Setting fraction of a 4 nm IrMn film

Problem

A model IrMn film of thickness d = 4 nm consists of cylindrical grains that run through the film. Their diameters D follow a lognormal number distribution with assumed median D_n = 6 nm and assumed standard deviation of ln D, σ_D = 0.35. The film is set for t_set = 3600 s at T_set = 500 K with the adjoining ferromagnet saturated. A hysteresis loop is then taken at T_test = 300 K, with t_test = 100 s on each saturated branch. The assumed anisotropy constants are K(T_set) = 4 × 10⁵ J/m³ and K(T_test) = 8 × 10⁵ J/m³, and the assumed attempt time is τ₀ = 1 ns.

Find the bias fraction f: the loop shift divided by the shift that would result if every grain were set and stable.

Premises

Grains reverse independently over a barrier KV, with relaxation time τ = τ₀ exp[KV/(k_B T)]. A grain counts as relaxed if τ < t and as frozen otherwise. A relaxing grain takes the orientation favoured by the ferromagnet, whose contribution to the barrier is left out. Cooling after setting preserves the orientations. Before setting, the two orientations occupy equal interface areas at every grain volume. Each grain couples to the ferromagnet in proportion to its interface area.

Solution

1. Critical volumes. Setting τ = t gives

V = k_B T ln(t/τ₀)/K(T).

For the test,
V_c = (4.14 × 10⁻²¹ J)(25.3)/(8 × 10⁵ J/m³) = 131 nm³.

For setting,
V_s = (6.90 × 10⁻²¹ J)(28.9)/(4 × 10⁵ J/m³) = 499 nm³.

Grains below V_c follow the ferromagnet on both branches, so their contribution to the shift cancels. Grains above V_s keep their initial orientations, which also cancel. Since V_c < V_s here, the grains between the two volumes supply the shift.

2. Weighting. A grain has volume V = πD²d/4, so ln V = 2 ln D + constant. The number distribution of V is therefore lognormal, with

s = 2σ_D = 0.700,
V_n = πD_n²d/4 = 113 nm³.

The interface area is V/d, so each grain carries a weight proportional to V. With y = ln(V/V_n), this weight adds y to the exponent of the lognormal:

y − y²/(2s²) = −(y − s²)²/(2s²) + s²/2.

After normalisation the volume-weighted density is again lognormal, with the same s and a shifted median:

p(V) = exp[−ln²(V/V_m)/(2s²)]/[√(2π) s V],
V_m = V_n exp(s²) = 185 nm³.

3. Bias fraction. Integrate p(V) from V_c to V_s with z = ln(V/V_m)/(√2 s), for which p dV = exp(−z²) dz/√π:

f = ½{erf[ln(V_s/V_m)/(√2 s)] − erf[ln(V_c/V_m)/(√2 s)]}.

The arguments are dimensionless:

z_s = ln(499 nm³/185 nm³)/(√2 × 0.700) = 1.00,
z_c = ln(131 nm³/185 nm³)/(√2 × 0.700) = −0.345.

Hence

f = ½[erf(z_s) − erf(z_c)] = 0.610.

4. Missing fraction. The thermally unstable grains hold the volume fraction ½[1 + erf(z_c)] = 0.313, and the unset grains hold ½[1 − erf(z_s)] = 0.0777. The larger loss in this model film comes from instability during the test. With the test conditions fixed, raising V_s without limit would bring f to 1 − 0.313 = 0.687.

The area under the curve between V_c and V_s is the bias fraction f, flanked by the unstable grains on the left and the smaller tail of unset grains on the right. The curve is the volume-weighted density p(V) for d = 4 nm, D_n = 6 nm and σ_D = 0.35. The vertical lines mark V_c for 100 s at 300 K and V_s for 3600 s at 500 K, with the values of K and τ₀ given above.

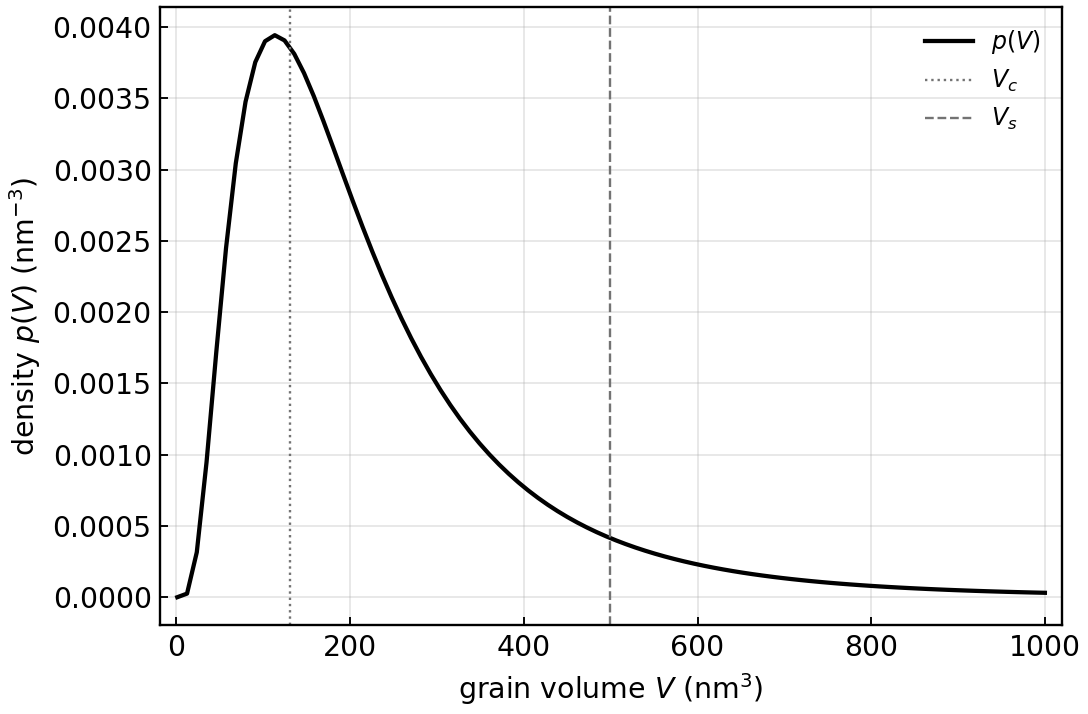

